THE G INTENSITY SUM RULE AND KING EFFECTIVE CHARGES

The integrated infrared intensities of the fundamental vibrations of a molecule add up to a total fixed by the atomic masses, one effective charge per atom and a correction for the permanent dipole. The force constants drop out. We derive this rule first from normal modes and then from the energy delivered by a short field pulse, and apply it to a model of the process gas silane and its deuterated forms.

1. Definitions and statement

Take a dilute gas, of refractive index 1, made of randomly oriented, neutral, nonlinear molecules. Each has N atoms and a stable equilibrium geometry. A weak electric field E couples to the dipole moment μ through the energy −μ·E. In the Born–Oppenheimer approximation, adopted here, the potential energy and the dipole are functions of the nuclear positions and do not depend on the nuclear masses. Units are SI.

Atom a has mass m_a and equilibrium position r_a, measured from the centre of mass. The axes x, y, z are the principal axes, with moments of inertia I_x, I_y, I_z. The equilibrium dipole is μ₀ = (μ_x, μ_y, μ_z). For small displacements δr_a we keep the linear change of the dipole,

δμ = Σ_a P_a δr_a.   (1)

The 3 × 3 matrix P_a is the atomic polar tensor. Its element in row α and column β is the derivative of dipole component α with respect to coordinate β of atom a, and has the unit of charge.

Two rigid motions constrain these tensors. A translation leaves the dipole of a neutral molecule unchanged, and a rotation about any unit vector ê turns the dipole with the molecule:

Σ_a P_a = 0,   (2)

Σ_a P_a (ê × r_a) = ê × μ₀.   (3)

The King effective charge ξ_a is defined by

ξ_a² = Tr(P_a P_aᵀ),   (4)

where ᵀ marks the transpose and Tr the trace. This is the sum of the squares of all nine elements, and it is unchanged by a rotation of the axes. Our convention has no factor 1/3: a point charge q has P = q Id, with Id the unit matrix, and ξ² = 3q².

A gas column of length ℓ and molar concentration C transmits the fraction exp(−N_A σCℓ) of the light, where σ is the net absorption cross section and N_A is Avogadro's constant. The intensity of mode k is A_k = N_A ∫σ_k dν̃, with σ_k that mode's share of σ. The wavenumber ν̃ is related to the angular frequency by ω = 2πcν̃. Each member of a degenerate set counts as a separate mode.

The G sum rule for the total S of the 3N − 6 vibrations reads

S = Σ_k A_k = K (B − Ω),   (5)

with

K = N_A/(12ε₀c²),

B = Σ_a ξ_a²/m_a,

Ω = (μ_y² + μ_z²)/I_x + (μ_z² + μ_x²)/I_y + (μ_x² + μ_y²)/I_z.

With charges in units of the elementary charge e and masses in amu, the scale is Ke²/amu = 974.9 km/mol.

2. First derivation: normal modes and completeness

Step 1: normal coordinates. Take the potential to be harmonic. Its matrix of second derivatives, with the block for atoms a and b divided by √(m_a m_b), is real and symmetric. It therefore has 3N orthonormal eigenvectors l_k, with eigenvalues ω_k². Write l_ak for the three components of l_k on atom a. The normal coordinates Q_k are defined by δr_a = Σ_k l_ak Q_k/√m_a, and (1) gives the dipole derivatives

d_k = ∂μ/∂Q_k = Σ_a P_a l_ak/√m_a.   (6)

Step 2: the intensity of one mode. In a field E₀ê cos ωt, Fermi's golden rule gives the rate of a transition of frequency ω_k and dipole matrix element μ_fi as

(πE₀²/2ħ²) |ê·μ_fi|² δ(ω − ω_k).

Multiply by the photon energy ħω and divide by the irradiance ε₀cE₀²/2 to obtain a cross section. Averaging over orientations replaces |ê·μ_fi|² by |μ_fi|²/3, so the transition contributes

∫σ dω = πω_k |μ_fi|²/(3ε₀ħc).

For a harmonic oscillator in level n, |μ_fi|² equals (n + 1)ħ|d_k|²/(2ω_k) for absorption and nħ|d_k|²/(2ω_k) for stimulated emission. Their difference, ħ|d_k|²/(2ω_k), is the same for every level. The net integral is thus π|d_k|²/(6ε₀c), whatever the level populations. Dividing by 2πc to change to wavenumber and multiplying by N_A gives

A_k = K |d_k|².   (7)

Step 3: the sum over all 3N eigenvectors. A complete orthonormal set obeys Σ_k l_ak l_bkᵀ = δ_ab Id, where δ_ab is 1 for a = b and 0 otherwise. Squaring (6) and summing gives

Σ_k |d_k|² = Σ_a Σ_b Tr[P_a (Σ_k l_ak l_bkᵀ) P_bᵀ]/√(m_a m_b) = Σ_a ξ_a²/m_a = B.   (8)

The eigenvectors, which carried the force constants, have disappeared.

Step 4: removal of the rigid motions. Six eigenvectors in (8) have zero frequency and are not vibrations. A translation along ê has l_a = √(m_a/M) ê, with M the molecular mass. By (6) and (2), its dipole derivative is zero.

A rotation about the x axis, with unit vector ê_x, has l_a = √(m_a/I_x) (ê_x × r_a). This vector is normalized because Σ_a m_a |ê_x × r_a|² = I_x. It is orthogonal to the translations because the origin is the centre of mass, and to the other two rotations because the axes are principal axes. By (6) and (3),

d = (ê_x × μ₀)/√I_x, so |d|² = (μ_y² + μ_z²)/I_x.

The three rotations together contribute Ω. The vibrations are left with Σ|d_k|² = B − Ω, and multiplication by K according to (7) gives (5).

3. Second derivation: the energy left by a short pulse

We now treat the nuclei classically and calculate the energy absorbed from one pulse in two ways, from mechanics and from the absorption spectrum.

Step 1: the kick. Let the molecule be at rest at equilibrium. Apply a weak field pulse E(t) = J δ(t), the limit of a pulse much shorter than every vibrational period. The vector J is the time integral of the field. By (1), the force on atom a is P_aᵀE. The atoms have no time to move during the pulse, and they leave it with momenta

p_a = P_aᵀ J.

Their kinetic energy is U = Σ_a |P_aᵀJ|²/(2m_a). For random orientations, the average of J_α J_β in the molecular axes is J²δ_αβ/3. With angle brackets for this average,

⟨U⟩ = (J²/6) Σ_a Tr(P_a P_aᵀ)/m_a = J²B/6.   (9)

Step 2: the momentum and angular momentum. The total momentum Σ_a p_a vanishes by (2). For the angular momentum L = Σ_a r_a × p_a, take the component along any ê and use (3):

ê·L = Σ_a (ê × r_a)·P_aᵀJ = J·(ê × μ₀) = ê·(μ₀ × J).

Hence L = μ₀ × J.

Step 3: the division of the energy. Define an angular velocity γ by γ_x = L_x/I_x and likewise for y and z. Split each velocity as

p_a/m_a = γ × r_a + w_a.

The rigid rotation carries all of L, so the remainders w_a carry neither momentum nor angular momentum. The cross term in the kinetic energy is γ·Σ_a r_a × m_a w_a, which is therefore zero. It follows that U = U_rot + U_vib, where U_vib = Σ_a m_a |w_a|²/2 and

U_rot = L_x²/(2I_x) + L_y²/(2I_y) + L_z²/(2I_z).

Since L_x = μ_y J_z − μ_z J_y, its mean square is J²(μ_y² + μ_z²)/3. Adding the three axes gives ⟨U_rot⟩ = J²Ω/6, and with (9),

⟨U_vib⟩ = J²(B − Ω)/6.   (10)

To first order in J, the rigid rotation deforms nothing and meets no restoring force, so it is a response at zero frequency. The motion launched by the w_a has no rigid part and oscillates about the stable equilibrium. Thus (10) is the energy absorbed in the vibrational bands.

Step 4: the same energy from the spectrum. Define the Fourier transform Ẽ(ω) = ∫E(t) exp(iωt) dt. By Parseval's theorem, a plane-wave pulse carries an energy per unit area of

ε₀c ∫|E|² dt = (ε₀c/π) ∫|Ẽ|² dω,

where ω runs from 0 to ∞. For our pulse Ẽ = J, so the energy per unit area and unit angular frequency has the constant value ε₀cJ²/π. In linear response each frequency is absorbed independently, with cross section σ. Integration over the vibrational bands gives

⟨U_vib⟩ = (ε₀cJ²/π) ∫σ dω = 2ε₀c²J² ∫σ dν̃ = 2ε₀c²J² S/N_A.   (11)

Equating (10) and (11) yields S = N_A (B − Ω)/(12ε₀c²). This is (5), including the constant K.

4. What each route assumes

Both routes use the premises of Section 1: a dilute isotropic gas, weak electric-dipole coupling, Born–Oppenheimer nuclear motion, a stable nonlinear geometry and the linear dipole (1). Neutrality enters through (2) and removes the translational term. The nonlinear geometry makes all three moments of inertia nonzero.

The first route assumes quantized harmonic vibrations and the golden rule. It treats the orientation as fixed during a transition, with rotation separated from vibration. It yields each band through (7), and it shows that within these premises the intensities do not depend on the vibrational temperature.

The second route assumes classical nuclei that start at rest at equilibrium, and a response linear in the field. It needs no eigenvectors, matrix elements or line shapes. It yields the total without dividing it among the bands. It also explains why the force constants drop out: the energy is delivered before any bond has changed its length or direction.

In both routes the polar tensors are independent of the masses, so isotopic molecules share the same ξ_a. By (5), the quantity S + KΩ is linear in each 1/m_a, with slope Kξ_a². The term Ω depends on the masses through the moments of inertia and the principal axes. When μ₀ = 0 it vanishes, and S itself is linear in 1/m_a.

5. A model of the series SiH₄, SiH₃D, SiD₄

Assume a regular tetrahedron with silicon at the centre and four bonds of length r₀ along unit vectors u_a. The given masses are m_Si = 27.977 amu, m_H = 1.008 amu and m_D = 2.014 amu. Tetrahedral symmetry makes μ₀ = 0. Isotopic substitution leaves the dipole function unchanged, so Ω = 0 throughout the series, SiH₃D included.

Give each hydrogen or deuterium atom the polar tensor

P_a = q⊥ Id + (q∥ − q⊥) u_a u_aᵀ,

with assumed values q∥ = −0.2 e for motion along the bond and q⊥ = −0.25 e for motion across it. All the intensities below are results of this model. For a tetrahedron Σ_a u_a u_aᵀ = (4/3) Id, so (2) fixes the silicon tensor as −(4/3)(q∥ + 2q⊥) Id. Definition (4) then gives

ξ_H² = q∥² + 2q⊥², ξ_Si² = (16/3)(q∥ + 2q⊥)²,

or ξ_H = 0.406 e and ξ_Si = 1.62 e. With j deuterium atoms, the rule becomes

S_j = K [ξ_Si²/m_Si + (4 − j) ξ_H²/m_H + j ξ_H²/m_D].   (12)

To obtain the separate modes, assume the potential

V = (k_r/2) Σ(δr)² + (k_b/2) Σ(r₀δθ)²,

summed over the four bond-length changes δr and the six bond-angle changes δθ. The assumed constants are k_r = 280 N/m and k_b = 20 N/m; r₀ cancels from the intensities. Diagonalizing the mass-weighted matrix and applying (7) gives the following values in km/mol.

Molecule          Lowest 5 modes   Highest 4 modes   All 9 modes   Rule (12)
SiH₄              520.6            208.8             729.4         729.4
SiH₃D             457.9            191.8             649.7         649.7
SiD₄              276.2            134.4             410.5         410.5
SiH₄, k_b doubled 510.2            219.2             729.4         729.4

Doubling k_b moves intensity between the two groups and leaves the total unchanged. Each replacement of H by D lowers the total by Kξ_H²(1/m_H − 1/m_D) = 79.7 km/mol, so S₁ = (3S₀ + S₄)/4. By the same linearity, a mixture in which a fraction f of the hydrogen sites holds deuterium has the molar total (1 − f)S₀ + fS₄, however the deuterium is distributed among the molecules.

Two totals determine the hydrogen effective charge without a force field:

ξ_H² = (1/4)(S₀ − S₄)/[K(1/m_H − 1/m_D)].

The mode sums in the table return ξ_H = 0.406 e, the value that went in.

The sums over nine modes are compared with rule (12) in the figure, plotted against the sum of 1/m_a over the four ligands with the polar tensors and the silicon mass held fixed. The points for SiD₄, SiH₃D and SiH₄, from left to right, come from the force field, yet they lie on the straight line of the rule, which contains no force constant. Its slope is Kξ_H² = 160.9 km amu/mol, and its intercept is the silicon term Kξ_Si²/m_Si = 91.1 km/mol.

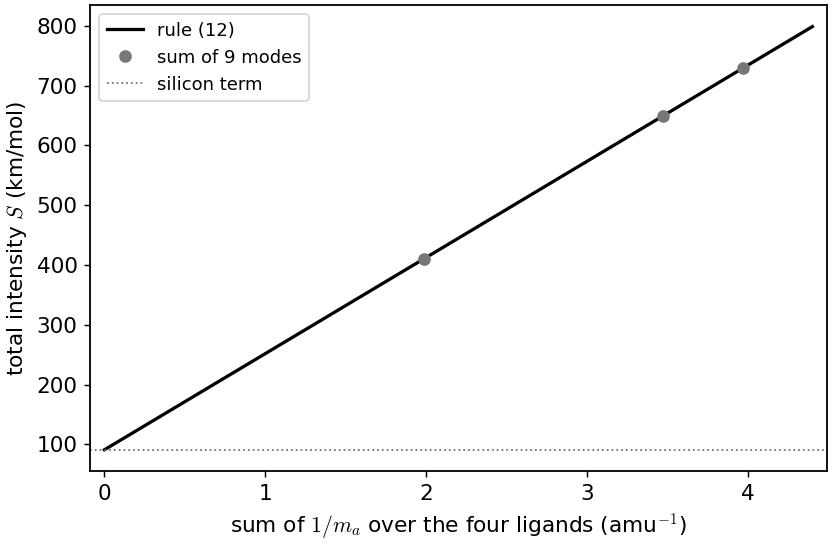

A polar variant of the model brings Ω into play. Keep the geometry and the original force constants of SiH₄, but give ligand 1 the mass of fluorine, m_F = 18.998 amu. Move an assumed point charge Δq = −0.3 e from the silicon to that ligand. This adds Δq Id to the ligand's tensor, subtracts it from the silicon tensor and creates the dipole μ₀ = Δq r₀u₁.

The three hydrogens lie r₀/3 behind the silicon along u₁, at a distance √8 r₀/3 from that axis. The parallel-axis theorem gives the two equal transverse moments of inertia, and with them Ω:

I⊥ = r₀² [m_F + 5m_H/3 − (m_F − m_H)²/M], Ω = 2Δq²r₀²/I⊥.

Here KB = 681.6 km/mol and KΩ = 12.4 km/mol, so (5) gives S = 669.3 km/mol. The nine vibrational intensities from (7) add up to the same 669.3 km/mol.